# Office hours: the Simmons formula, from a planar barrier to a metal–SiO₂–silicon stack

**Lecturer:** Conventions first. The charge $e$ is positive, and $V>0$ is the size of the bias. Electrode 1 is negative, so electrons flow from 1 to 2, and $J$ is the magnitude of the current density. The layer has thickness $s$ along $x$. Electrons are at zero temperature, and one effective mass $m$ holds in both electrodes and in the barrier. Elastic tunnelling conserves the momentum parallel to the layer.

**Student:** Why insist on one mass?

**Lecturer:** With parallel momentum conserved, one mass makes the parallel kinetic energy $E_\parallel$ the same in all three regions. The normal energy $E_x=E-E_\parallel$ is then conserved too, and the problem becomes one-dimensional.

## Problem 1. Transmission through a tilted barrier

*At zero bias the barrier top lies $\phi_1$ above the common Fermi level at electrode 1 and $\phi_2$ above it at electrode 2, and it is linear in between. Find the WKB transmission at bias $V<\phi_2/e$ for an electron whose normal energy lies $y\ge 0$ below the Fermi level $\mu_1$ of electrode 1.*

**Lecturer:** The bias lowers the far end by $eV$. Measured from $\mu_1$, the barrier top is

$$\phi(x)=\phi_1-(\phi_1-\phi_2+eV)\frac{x}{s}.$$

Its mean is the average of the two ends:

$$\bar\phi=\phi_0-\frac{eV}{2},\qquad \phi_0=\frac{\phi_1+\phi_2}{2}.$$

The electron sees the height $\phi(x)+y$. The WKB transmission, with unit prefactor, is

$$T=\exp\left[-\frac{2}{\hbar}\int_0^s\sqrt{2m(\phi(x)+y)}\,dx\right]=\exp\left[-A\int_0^s\sqrt{\phi(x)+y}\,dx\right],\qquad A=\frac{4\pi\sqrt{2m}}{h}.$$

For the free-electron mass, $A$ is 1.025 $\text{Å}^{-1}\,\text{eV}^{-1/2}$.

**Student:** And now you will replace $\phi(x)$ by its mean. The mean of a square root is not the square root of the mean.

**Lecturer:** Correct, so let us find the difference. Put $w=\bar\phi+y$ and $\phi(x)+y=w+\delta(x)$. Then

$$\sqrt{w+\delta}=\sqrt w+\frac{\delta}{2\sqrt w}-\frac{\delta^2}{8w^{3/2}}+\dots$$

The linear term integrates to zero. If the two ends differ by $\Delta=\phi_1-\phi_2+eV$, the average of $\delta^2$ is $\Delta^2/12$, and

$$A\int_0^s\sqrt{w+\delta}\,dx= As\sqrt w\left(1-\frac{\Delta^2}{96\,w^2}+\dots\right).$$

Through first order in the tilt, therefore,

$$T(y)=e^{-a\sqrt{\bar\phi+y}},\qquad a=As.$$

**Student:** On which side does this err?

**Lecturer:** The square root is concave, so its mean cannot exceed the root of the mean. The mean-barrier exponent is too large when the barrier is tilted, and $T$ is too small.

## Problem 2. Counting the electrons

*Write $J$ as a single integral over $y$.*

**Lecturer:** Including spin, the net current density is

$$J=2e\int\frac{d^3k}{(2\pi)^3}\,v_x\,T\,(f_1-f_2).$$

Use $v_x\,dk_x=dE_x/\hbar$ and $d^2k_\parallel=2\pi m\,dE_\parallel/\hbar^2$:

$$J=\frac{4\pi me}{h^3}\int dE_x\,T(E_x)\int dE_\parallel\,(f_1-f_2).$$

**Student:** I would have put the whole window $eV$ in the inner integral.

**Lecturer:** Check that against the parallel energy. The total energy is $\mu_1-y+E_\parallel$. The state is filled in electrode 1 if $E_\parallel<y$, and empty in electrode 2 if $E_\parallel>y-eV$. Also $E_\parallel\ge0$. The allowed width is thus $y$ for $y<eV$, and $eV$ for $y>eV$:

$$J=C\int_0^{\infty}\min(y,eV)\,e^{-a\sqrt{\bar\phi+y}}\,dy,\qquad C=\frac{4\pi me}{h^3}.$$

**Student:** Infinity? No band is infinitely deep.

**Lecturer:** That is a premise of this problem and of the next two: both bands extend so far down that the upper limit may be moved to infinity. Problem 5 removes it.

## Problem 3. The Simmons formula

*Evaluate the integral, and find its leading form for $a\sqrt{\bar\phi}\gg1$.*

**Lecturer:** Write $\min(y,eV)$ as the length of the set of all $u$ between 0 and $eV$ with $u<y$. Exchanging the order of integration gives

$$J=C\int_0^{eV}G(\bar\phi+u)\,du,\qquad G(w)=\int_w^\infty e^{-a\sqrt z}\,dz.$$

With $z=t^2$,

$$G(w)=\int_{\sqrt w}^\infty 2t\,e^{-at}\,dt=\frac{2}{a^2}\left(1+a\sqrt w\right)e^{-a\sqrt w}.$$

The same substitution does the second integral:

$$\int_w^\infty G(z)\,dz=\frac{4}{a^2}F(w),\qquad F(w)=\left(w+\frac{3\sqrt w}{a}+\frac{3}{a^2}\right)e^{-a\sqrt w}.$$

For the prefactor, insert $A^2=32\pi^2m/h^2$:

$$\frac{4C}{a^2}=\frac{16\pi me}{h^3}\,\frac{h^2}{32\pi^2ms^2}=\frac{e}{2\pi hs^2}.$$

The full integral is therefore

$$J=\frac{e}{2\pi hs^2}\left[F(\bar\phi)-F(\bar\phi+eV)\right].$$

Keeping the first term of $F$ gives the Simmons formula:

$$\boxed{J_S=\frac{e}{2\pi hs^2}\left[\bar\phi\,e^{-As\sqrt{\bar\phi}}-(\bar\phi+eV)\,e^{-As\sqrt{\bar\phi+eV}}\right]}$$

**Student:** You dropped terms from two quantities and then subtracted them. At small $V$ the quantities nearly cancel. Who says the dropped part stays small?

**Lecturer:** Compare slopes. With $t=\sqrt w$, the dropped and the kept parts obey

$$\frac{d}{dt}\left[\left(\frac{3t}{a}+\frac{3}{a^2}\right)e^{-at}\right]=-3t\,e^{-at},\qquad \frac{d}{dt}\left[t^2e^{-at}\right]=-t(at-2)\,e^{-at}.$$

For $at>2$ both parts fall as $t$ grows, and the ratio of their slopes is $3/(at-2)$. This ratio is largest at the lower end, $t=\sqrt{\bar\phi}$. Integrating the slopes between the two ends gives, for $a\sqrt{\bar\phi}>2$ and $V>0$,

$$0<\frac{J-J_S}{J_S}<\frac{3}{a\sqrt{\bar\phi}-2}.$$

**Student:** So the bound does not get worse as $V\to0$.

**Lecturer:** Right. Its limit is the value with $\bar\phi=\phi_0$. The formula also lies below the full integral throughout this range.

## Problem 4. Low bias

*Find the ohmic limit of the Simmons formula.*

**Lecturer:** Insert $\bar\phi=\phi_0-eV/2$. The bracket becomes

$$\left(\phi_0-\frac{eV}{2}\right)e^{-a\sqrt{\phi_0-eV/2}}-\left(\phi_0+\frac{eV}{2}\right)e^{-a\sqrt{\phi_0+eV/2}}.$$

This is odd in $V$, so its expansion starts with a linear term:

$$eV\left(\frac{a\sqrt{\phi_0}}{2}-1\right)e^{-a\sqrt{\phi_0}}.$$

The expansion needs $eV\ll\phi_0$ and a small change of each exponent, $a\,eV/(4\sqrt{\phi_0})\ll1$. To leading order in $a\sqrt{\phi_0}$ the $-1$ drops out:

$$\boxed{J=\frac{e^2\sqrt{2m\phi_0}}{h^2s}\,V\,e^{-As\sqrt{\phi_0}}}$$

**Student:** You had the $-1$ in your hand and threw it away. Surely keeping it is better?

**Lecturer:** Test that on the full integral. Its linear term is $C\,eV\,G(\phi_0)$, which in the same units reads

$$eV\left(\frac{a\sqrt{\phi_0}}{2}+\frac12\right)e^{-a\sqrt{\phi_0}}.$$

The boxed law misses this bracket by $1/2$. With the $-1$ kept, the miss is $3/2$.

**Student:** So the $-1$ has the same order as what was dropped in Problem 3.

**Lecturer:** Yes. Keeping it alone retains one part of that order and discards another.

## Problem 5. Metal gate, ultrathin SiO₂, degenerate silicon

*A negative metal gate injects electrons through the oxide into degenerate n-type silicon, whose Fermi level lies $\zeta$ above its conduction-band edge. Correct the current for this band edge, then evaluate it at 1.0 V across an oxide of 1.5 nm. Find the zero-bias conductance per area as well.*

**Lecturer:** The model has a parabolic conduction band, flat bands in the silicon, and the whole bias across the oxide. Its remaining parameters are assumed:

| Assumed model parameter | Value |
|---|---|
| barrier at the metal, $\phi_1$ | 4.0 eV |
| barrier at the silicon, $\phi_2$ | 3.2 eV |
| effective mass, $m/m_e$ | 0.5 |
| silicon Fermi level above band edge, $\zeta$ | 0.1 eV |

**Student:** Here is my objection from Problem 2 again. The silicon band is only 0.1 eV deep below its Fermi level.

**Lecturer:** And now it counts. The silicon Fermi level lies $eV$ below that of the metal, and the band edge lies another $\zeta$ lower. An electron with normal energy below that edge finds no propagating state in this band. Hence $y$ stops at $eV+\zeta$, provided that the metal band reaches at least this deep.

Beyond this limit $\min(y,eV)=eV$, so the part to subtract is $C\,eV\,G(w_c)$ with $w_c=\bar\phi+eV+\zeta$. Since $CG(w)=\dfrac{e}{2\pi hs^2}\,\dfrac{1+a\sqrt w}{2}\,e^{-a\sqrt w}$,

$$J_{\rm Si}=\frac{e}{2\pi hs^2}\left[F(\bar\phi)-F(\bar\phi+eV)-\frac{eV}{2}\left(1+a\sqrt{w_c}\right)e^{-a\sqrt{w_c}}\right].$$

**Student:** Numbers, please.

**Lecturer:** The zero-bias mean is $\phi_0$ = 3.60 eV, and under bias $\bar\phi$ = 3.10 eV. The exponent $As\sqrt{\bar\phi}$ is 19.1. The three stages of the calculation give:

| Current density at 1.0 V | A/cm² |
|---|---|
| Simmons formula, $J_S$ | 3.85 |
| full integral, deep bands | 4.49 |
| full integral, silicon band edge, $J_{\rm Si}$ | 3.81 |

**Student:** The first and last rows agree within five percent. So the band edge does not matter?

**Lecturer:** It does. Restoring the dropped terms multiplies the Simmons value by 1.17. The band edge then multiplies the result by 0.849. One factor is above one and the other below, and for these parameters they nearly compensate.

**Student:** And the averaged barrier?

**Lecturer:** At $y=0$, integrating the square root over the tilted barrier gives a transmission 1.07 times the mean-barrier value. This factor is absent from all three rows.

**Student:** Then I will use the low-bias law near zero bias and expect the same luck.

**Lecturer:** Work it out first. As $V\to0$, the range of $y$ shrinks to $\zeta$, and the conductance per area is

$$g_{\rm Si}=Ce\int_0^\zeta e^{-a\sqrt{\phi_0+y}}\,dy=Ce\left[G(\phi_0)-G(\phi_0+\zeta)\right].$$

The boxed law of Problem 4 gives 3.13 A V⁻¹ cm⁻². With the silicon band edge the model gives 0.780 A V⁻¹ cm⁻², less than a third of that.

**Student:** Why is the loss so much larger than at 1.0 V?

**Lecturer:** At 1.0 V the cut sits $eV+\zeta$ below the metal Fermi level, where the transmission is 0.0434 of its value at that level. At zero bias the cut sits just $\zeta$ below, where the corresponding fraction is still 0.752. The missing states would have carried most of the deep-band current.

The plot below shows both full integrals, with deep bands and with the silicon band edge, divided by $J_S$ at the same bias, for the 1.5 nm oxide and the assumed parameters in the table. The deep-band ratio stays above one and changes little, while the band-edge ratio starts far below one and climbs through it just above 1.0 V. The close compensation therefore belongs to biases near that crossing.

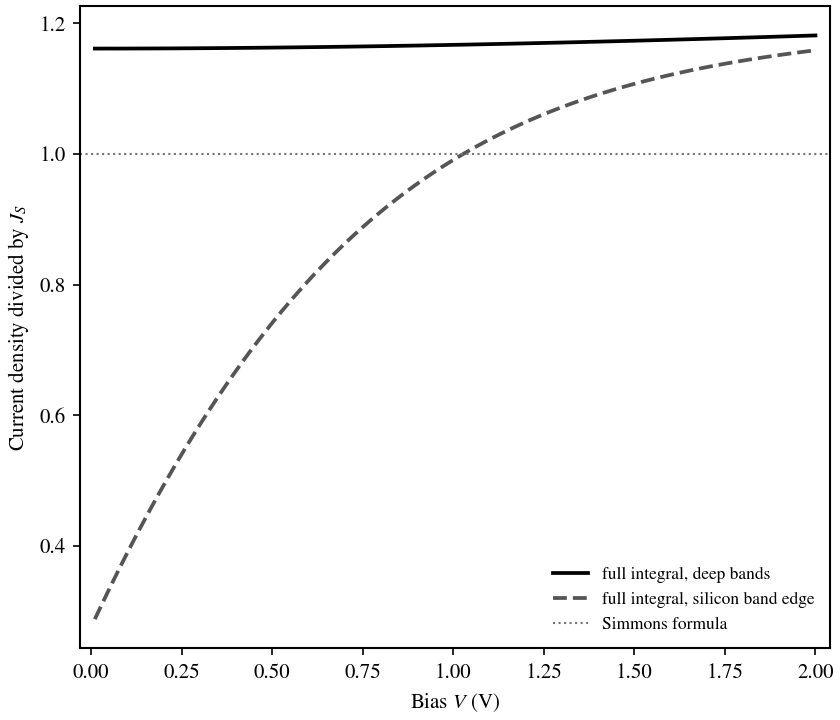

**Student:** So, for this stack, the Simmons value at 1.0 V is close to the band-edge result through compensation, and the ohmic law needs the factor $g_{\rm Si}/g$ = 0.249.

**Lecturer:** Yes, with $g$ the slope of the boxed ohmic law. Both statements belong to the model with the assumed parameters in the table.